Dear colleague,

A long but finite ferromagnetic Ising chain in a nonzero transverse field weaker than its coupling has an unpolarized ground state, yet a bias that is exponentially small in its length polarizes it. I will derive the level splitting that sets this scale and the polarization that the bias selects, show that the limits of long chain and weak bias do not commute, and then put in numbers for a chain of flux qubits.

1. Premises

Take N two-level systems on an open chain. I write Xₙ, Yₙ, Zₙ for the Pauli operators σˣ, σʸ, σᶻ at site n, with XY = iZ and its cyclic permutations. The Hamiltonian is

H(ε) = H₀ − εM,   H₀ = −J Σ ZₙZₙ₊₁ − h Σ Xₙ,   M = Σ Zₙ.   (1)

The bond sum runs over n = 1, …, N−1 and the site sums over n = 1, …, N. The coupling J > 0, the transverse field h and the longitudinal field ε are energies; Planck's constant will be written 2πħ. With g = h/J, I assume N ≥ 2 and 0 < g < N/(N+1), which any 0 < h < J satisfies once the chain is long enough.

The chain is isolated and in its ground state, of energy E(ε). Its polarization per site is m(ε) = ⟨M⟩/N. Every limit N → ∞ is taken at fixed J and h.

2. What parity requires

The parity P, the product of all the Xₙ, obeys P² = 1 and PZₙP = −Zₙ. It commutes with H₀, because each bond contains two Z operators. In any eigenstate of P we have ⟨Zₙ⟩ = ⟨PZₙP⟩ = −⟨Zₙ⟩, so ⟨Zₙ⟩ = 0.

I shall use the Perron–Frobenius theorem twice. It says that if the off-diagonal elements of a real symmetric matrix are nonpositive and connect all basis states, the lowest eigenvalue is nondegenerate and its eigenvector can be chosen with positive components.

First use the product basis of the X eigenstates (|↑⟩ ± |↓⟩)/√2, which Z exchanges with coefficient +1. Each bond reverses two neighbours with matrix element −J, and such moves connect all basis states of equal parity. Each parity sector therefore has a unique lowest state with positive components. Call them |e⟩ for P = +1 and |o⟩ for P = −1, with energies Eₑ and Eₒ, and let Δ = Eₒ − Eₑ. Both have ⟨Zₙ⟩ = 0, but Zₙ connects them:

μₙ = ⟨o|Zₙ|e⟩,   0 < μₙ ≤ 1,   μ = (1/N) Σ μₙ.   (2)

The element is positive because Zₙ maps each even basis state onto an odd one with coefficient +1.

Next use the basis of Z eigenstates. Here the off-diagonal elements −h connect all states, so the ground state of H(ε) is nondegenerate for every ε. Hence E(ε) is smooth, and the Hellmann–Feynman theorem gives

m(ε) = −(1/N) dE/dε.   (3)

As the minimum over states of functions linear in ε, E(ε) is concave. At ε = 0 the nondegenerate ground state is a parity eigenstate, so at any finite N the polarization passes continuously through m(0) = 0.

3. Reduction to free fermions

Let Sₙ = X₁X₂⋯Xₙ₋₁, with S₁ = 1, and define the Jordan–Wigner operators aₙ = SₙZₙ and bₙ = SₙYₙ. These 2N operators are Hermitian, square to 1 and anticommute with one another; that is, they are Majorana operators. From ZY = −iX and YX = −iZ it follows that

Xₙ = i aₙbₙ,   ZₙZₙ₊₁ = i bₙaₙ₊₁.

Substitution in (1) gives

H₀ = i Σₘₙ bₘ Bₘₙ aₙ,   Bₙₙ = h,   Bₙ,ₙ₊₁ = −J,   (4)

with all other elements of the N × N matrix B equal to zero.

Write its singular value decomposition as B = Σₖ sₖ uₖvₖᵀ, with k = 0, …, N−1 and the sₖ in increasing order. The real orthonormal vectors uₖ and vₖ are the columns of orthogonal matrices U and V. The combinations αₖ = Σₙ vₖ(n)aₙ and βₖ = Σₙ uₖ(n)bₙ are then Majorana operators too. The products Qₖ = iαₖβₖ commute with one another and have eigenvalues ±1. Since αₖ reverses Qₖ and leaves the others unchanged, each of the 2^N sign patterns occurs, and each occurs once.

An orthogonal transformation multiplies the product of all the Majorana operators by its determinant. Thus P, the product of the iaₙbₙ, equals det U det V times the product of the Qₖ. Because det B = h^N is positive, det U det V = +1, and

H₀ = −Σₖ sₖQₖ,   P = Πₖ Qₖ.   (5)

The ground state has every Qₖ = +1 and is even, so it is |e⟩. The lowest odd state has Q₀ reversed. Therefore Δ = 2s₀.

4. The splitting

The equations Bv = su and Bᵀu = sv read

h v(n) − J v(n+1) = s u(n),   h u(n) − J u(n−1) = s v(n),   (6)

for n = 1, …, N, with the end conditions v(N+1) = 0 and u(0) = 0. Try u(n) = sinh(nκ) and v(n) = sinh((N+1−n)κ), up to a common normalizing factor. These satisfy the end conditions, and the reflection n → N+1−n turns one equation of (6) into the other, so it suffices to solve the first.

Its left side is a combination of exp(nκ) and exp(−nκ), and is a multiple of sinh(nκ) if it vanishes at n = 0. That condition fixes κ, and the equation at n = N then fixes s:

g = sinh(Nκ)/sinh((N+1)κ),   s = h sinh κ/sinh(Nκ).   (7)

The ratio in the first equation has logarithmic derivative N coth(Nκ) − (N+1) coth((N+1)κ), which is negative because t coth t increases with t. The ratio falls from N/(N+1) to zero as κ runs from zero to infinity. Under our premise there is thus one positive root.

To see that this solution is s₀, consider BBᵀ. It is tridiagonal, with off-diagonal elements −Jh and diagonal elements J² + h², except for the last, which is h². Its first row applied to u gives s² = J² + h² − 2Jh cosh κ, which is less than (J − h)². Deleting the last row and column leaves a uniform tridiagonal matrix with eigenvalues J² + h² − 2Jh cos(πl/N), l = 1, …, N−1, all greater than (J − h)². By Cauchy's interlacing theorem, at most one eigenvalue of BBᵀ lies below (J − h)². So s = s₀, and the other singular values lie between J − h and J + h, the upper value being a bound on the norm of B. By (5), every level other than |e⟩ and |o⟩ lies above Eₑ by at least

Γ = 2(J − h).

Now put x = exp(−κ). The two equations (7) become

x − g = (1 − x²) x^(2N+1)/(1 − x^(2N+2)),
Δ = 2J (1 − x²) x^N/(1 − x^(2N+2)).   (8)

The ratio in (7) equals 1/(cosh κ + sinh κ coth(Nκ)), which increases with N at fixed κ. The root κ therefore grows with N, and x stays below a fixed number smaller than 1. Then x − g is exponentially small, and one iteration of the first line of (8) gives x ≈ g[1 + (1 − g²)g^(2N)].

Relative to g^N, 1 − g² and 1, the three factors x^N, 1 − x² and 1/(1 − x^(2N+2)) change by the fractions N(1 − g²)g^(2N), −2g^(2N+2) and g^(2N+2). Adding these gives

Δ = 2J (1 − g²) g^N [1 + δ + O(N² g^(4N))],
δ = [N(1 − g²) − g²] g^(2N).   (9)

The leading term is 2J(1 − h²/J²)(h/J)^N. The two parity ground states thus form a doublet whose splitting vanishes exponentially with N, while the other levels stay at least Γ above Eₑ.

5. Order without polarization

The state |e⟩ is the vacuum of the fermions cₖ = (αₖ − iβₖ)/2, since cₖ†cₖ = (1 − Qₖ)/2. Wick's theorem therefore applies to it. A product of two of the α and β operators with different mode indices reverses two of the Qₖ and has zero mean, while ⟨iαₖβₖ⟩ = 1. Transforming back to sites,

⟨aₘaₙ⟩ = ⟨bₘbₙ⟩ = δₘₙ,   ⟨i bₘaₙ⟩ = −Wₘₙ,   W = Σₖ uₖvₖᵀ = B(BᵀB)^(−1/2).   (10)

The operator ZⱼZⱼ₊ᵣ is the product of the r bond operators i bₘaₘ₊₁ between the two sites. In each nonzero Wick pairing every b is paired with an a, and the signed sum over these pairings is a determinant:

⟨e|ZⱼZⱼ₊ᵣ|e⟩ = det(−Wₘ,ₗ₊₁),   m, l = j, …, j+r−1.   (11)

The same reasoning gives μₙ. Up to a phase, |o⟩ is α₀|e⟩, and Zₙ is a₁ times the bond operators for m = 1, …, n−1. The operators a₁, …, aₙ have no contractions among themselves, so each must pair with α₀ or with one of the b operators. Since ⟨α₀aₗ⟩ = v₀(l),

μₙ = |det K|,   K₁,ₗ = v₀(l),   Kₘ₊₁,ₗ = −Wₘₗ,   (12)

where K is an n × n matrix, with l = 1, …, n and m = 1, …, n−1.

Far from both ends W takes a simple form. Choose a continuous function f(t) equal to t^(−1/2) for (J − h)² ≤ t ≤ (J + h)² and to zero for t ≤ (J − h)²/4. By (9), s₀² lies in the latter range for large N, and then W = u₀v₀ᵀ + B f(BᵀB). The first term decays exponentially with distance from the ends. By Weierstrass's theorem, f can be approximated uniformly by polynomials that do not depend on N. Far enough from the ends, a polynomial in the tridiagonal matrix BᵀB has the same elements as on an infinite chain. Hence W tends to its infinite-chain form as the distance from both ends grows.

On the infinite chain, −Bₘ,ₗ₊₁ equals J for m − l = 0 and −h for m − l = 1. Its Fourier symbol is J(1 − gz), with z = exp(iθ). Multiplication by (BᵀB)^(−1/2) divides the symbol by its modulus, so

−Wₘ,ₗ₊₁ → (1/2π) ∫ z^(l−m) φ(θ) dθ,   φ = (1 − gz)/|1 − gz|,

with θ running from 0 to 2π. The determinant (11) becomes a Toeplitz determinant, which I call C(r). For g < 1,

ln φ = ½ ln(1 − gz) − ½ ln(1 − g/z)

is a smooth periodic function. Expanding the logarithms gives its Fourier coefficients: λ₀ = 0 and, for l ≥ 1, λₗ = −g^l/(2l) and λ₋ₗ = g^l/(2l). The strong Szegő theorem states that for a symbol with a smooth periodic logarithm and λ₀ = 0, the determinants tend to exp(Σ l λₗλ₋ₗ), summed over l ≥ 1. Therefore, as r → ∞,

C(r) → exp(−Σ g^(2l)/(4l)) = (1 − g²)^(1/4) = m₀²,   m₀ = (1 − g²)^(1/8).   (13)

Distant spins are correlated in |e⟩, although each has zero mean.

6. The matrix element across the doublet

The longitudinal field couples the doublet through Nμ, so we need to relate μ to m₀. Let A be the sum of Zₙ over any L sites. It commutes with the bond terms, and [Z, [−hX, Z]] = 4hX, so [A, [H₀, A]] = 4h Σ Xₙ over those sites. Inserting the eigenstates |ν⟩ of H₀, with energies E(ν), gives the sum rule

Σ (E(ν) − Eₑ) |⟨ν|A|e⟩|² = ½ ⟨e|[A, [H₀, A]]|e⟩ = 2h Σ ⟨Xₙ⟩ ≤ 2hL.

Every term on the left is nonnegative, and the states outside the doublet have E(ν) − Eₑ ≥ Γ. Their total weight Σ |⟨ν|A|e⟩|² is thus at most 2hL/Γ = Lg/(1 − g). The weight of all states together is ⟨e|A²|e⟩, and that of |e⟩ itself is zero by parity. Hence

0 ≤ ⟨e|A²|e⟩/L² − (⟨o|A|e⟩/L)² ≤ g/[(1 − g)L].   (14)

Take the L sites to be a block of neighbours. Far from both ends, ⟨e|A²|e⟩/L² approaches the average of C(|j − l|) over all pairs j, l in the block. By (13) this average tends to m₀² for large L, while the right side of (14) tends to zero. The quantity ⟨o|A|e⟩/L is the mean of μₙ over the block, and it is positive by (2).

Given any tolerance, we can therefore fix L and then a distance d, both independent of N, such that this mean is within the tolerance of m₀ for each block farther than d from both ends. Tile the interior of the chain with such blocks. At most 2d + L sites are left over, each with 0 < μₙ ≤ 1, and their share of the chain average vanishes as N grows. Thus

μ → m₀ as N → ∞.   (15)

The combinations (|e⟩ ± |o⟩)/√2 have polarization ±μ. At ε = 0 their two components acquire a relative phase Δt/ħ in a time t, so each combination turns into the other after a time πħ/Δ.

7. The longitudinal field

Since PH(ε)P = H(−ε), the polarization is odd in ε, and I take ε > 0. Restricted to the doublet, H(ε) has diagonal elements Eₑ and Eₑ + Δ and off-diagonal element −Nεμ. The lower eigenvalue of this matrix is

E₂(ε) = Eₑ + Δ/2 − √(Δ²/4 + (Nεμ)²).   (16)

The variational principle gives E ≤ E₂ for every ε. For a lower bound, split a normalized state into a part of norm p inside the doublet and a part of norm q outside it. The norm of M is N, so

⟨H(ε)⟩ ≥ E₂p² + (Eₑ + Γ − Nε)q² − 2Nεpq ≥ E₂ + (Γ − Nε)q² − 2Nεq.

The second step uses E₂ ≤ Eₑ, p² + q² = 1 and p ≤ 1. Minimizing over q gives, for Nε < Γ,

E₂ − (Nε)²/(Γ − Nε) ≤ E ≤ E₂.   (17)

The two terms under the root in (16) are equal at the crossover field

ε₁ = Δ/(2Nμ),

where the energy difference 2Nεμ between the two polarized combinations equals the splitting. Hold y = ε/ε₁ fixed and let N grow. The width of the interval in (17), divided by Δ, is then of order Δ/Γ and vanishes, so (E − Eₑ)/Δ tends to [1 − √(1 + y²)]/2. When concave functions converge to a differentiable function, their derivatives converge as well. Equations (3) and (15) therefore give

m → m₀ y/√(1 + y²).   (18)

The polarization rises from zero toward m₀ on the scale ε₁, which for long chains is J(1 − g²)g^N/(Nm₀) to leading order.

We can also bound m at finite N. By concavity, the slope in (3) lies between the slopes of the chords on either side:

[E(0) − E(ε)]/(Nε) ≤ m(ε) ≤ [E(ε) − E(2ε)]/(Nε).

From (16), E₂ lies between Eₑ − Nεμ and Eₑ + Δ/2 − Nεμ. Use E(0) = Eₑ, the upper bound on E(ε), and the lower bound (17) on E(2ε). The result is

μ − Δ/(2Nε) ≤ m(ε) ≤ μ + Δ/(2Nε) + 4Nε/(Γ − 2Nε).   (19)

The left inequality holds for every ε > 0, and the right one for 2Nε < Γ.

Suppose now that ε depends on N in such a way that Nεm₀/Δ → ∞ and Nε/Γ → 0. By (9), ε = J/N² is one such choice. Both sides of (19) then tend to m₀. A field that itself vanishes in the limit selects the polarization m₀ = (1 − h²/J²)^(1/8), with the sign of the field.

Finally, compare the two orders of limits. If ε → 0 first, m vanishes at every N, as section 2 showed. If N → ∞ first, at fixed ε > 0, the term Δ/(2Nε) disappears from the left side of (19) and μ tends to m₀. So

lim(N → ∞) lim(ε → 0⁺) m = 0,
lim(ε → 0⁺) lim inf(N → ∞) m ≥ m₀ > 0.   (20)

The limits do not commute.

8. A chain of 20 flux qubits

Model each qubit as a two-level system whose Z eigenstates carry circulating currents ±I, with a tunnelling term −hX. A flux offset δΦ in each loop shifts the two current states by ∓IδΦ, so ε = IδΦ. Take N = 20 and h/J = 0.5, with the assumed model parameters J/(2πħ) = 1 GHz and I = 300 nA. The numbers that follow are those of this model.

The leading term of (9) gives Δ/J = 1.43 × 10⁻⁶, with a relative correction δ = 1.34 × 10⁻¹¹. The splitting is Δ/(2πħ) = 1.43 kHz, whereas Γ/(2πħ) = 1 GHz. At zero bias a polarized combination reverses after πħ/Δ = 0.350 ms.

Equation (13) gives m₀ = 0.9647. Evaluating (12) from the end of the chain inward gives μ₁ = 0.8660, μ₂ = 0.9464 and μ₃ = 0.9609, and at the centre μ₁₀ = 0.9647. The other half follows by reflection. The chain average is μ = 0.9525, which is below m₀ because of the end sites.

The crossover field is ε₁/(2πħ) = 37.5 Hz. It corresponds to a flux offset of 4.01 × 10⁻¹¹ Φ₀ per loop, where Φ₀ is the superconducting flux quantum, πħ divided by the elementary charge.

Now apply a bias ε/(2πħ) = 20 kHz, which is 533 times ε₁ and corresponds to 2.14 × 10⁻⁸ Φ₀. Then 2Nε/Γ = 8.0 × 10⁻⁴, so both inequalities of (19) apply, and they give

0.951 ≤ m ≤ 0.956.

At this offset the ground-state polarization of your model chain lies in that interval, and at zero offset it is zero.

The bias ε runs along a logarithmic axis in the figure, which shows the doublet polarization μy/√(1 + y²) that follows from (16), with y = ε/ε₁, and the two bounds (19), cut off at 0 and 1, for N = 20, h/J = 0.5 and J/(2πħ) = 1 GHz. The polarization rises around ε₁/(2πħ) = 37.5 Hz and levels off at μ = 0.9525, just below m₀. The bounds pin it closely to this plateau where Δ ≪ Nε ≪ Γ, as at the applied bias of 20 kHz, and the upper one loosens again at stronger bias.

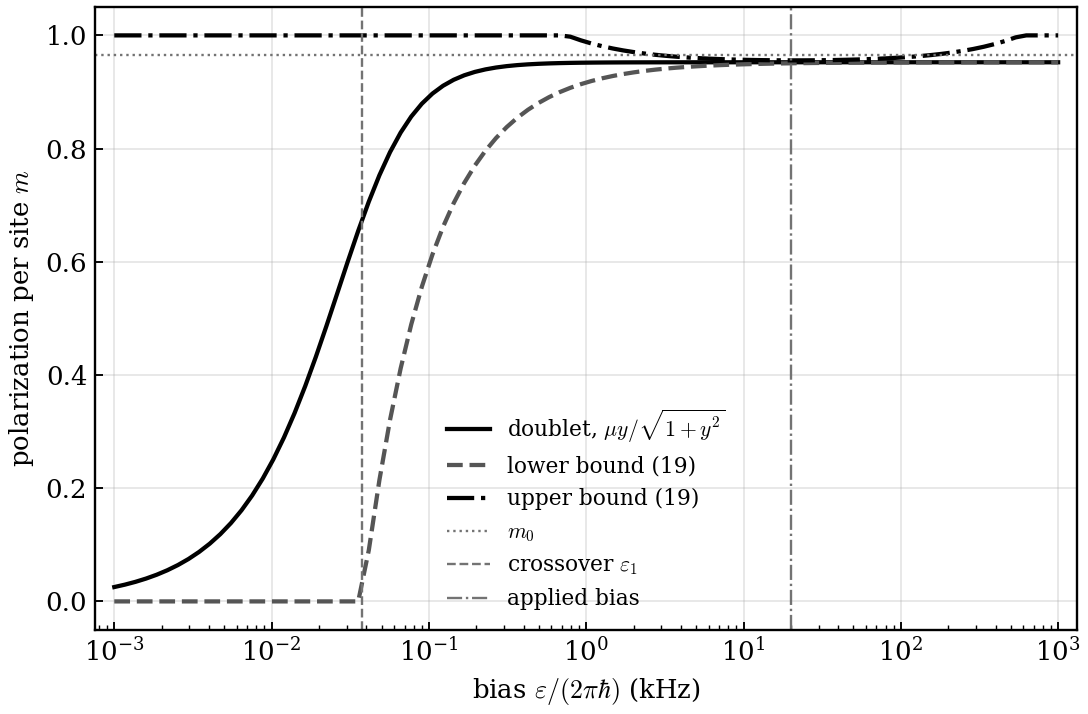

With best regards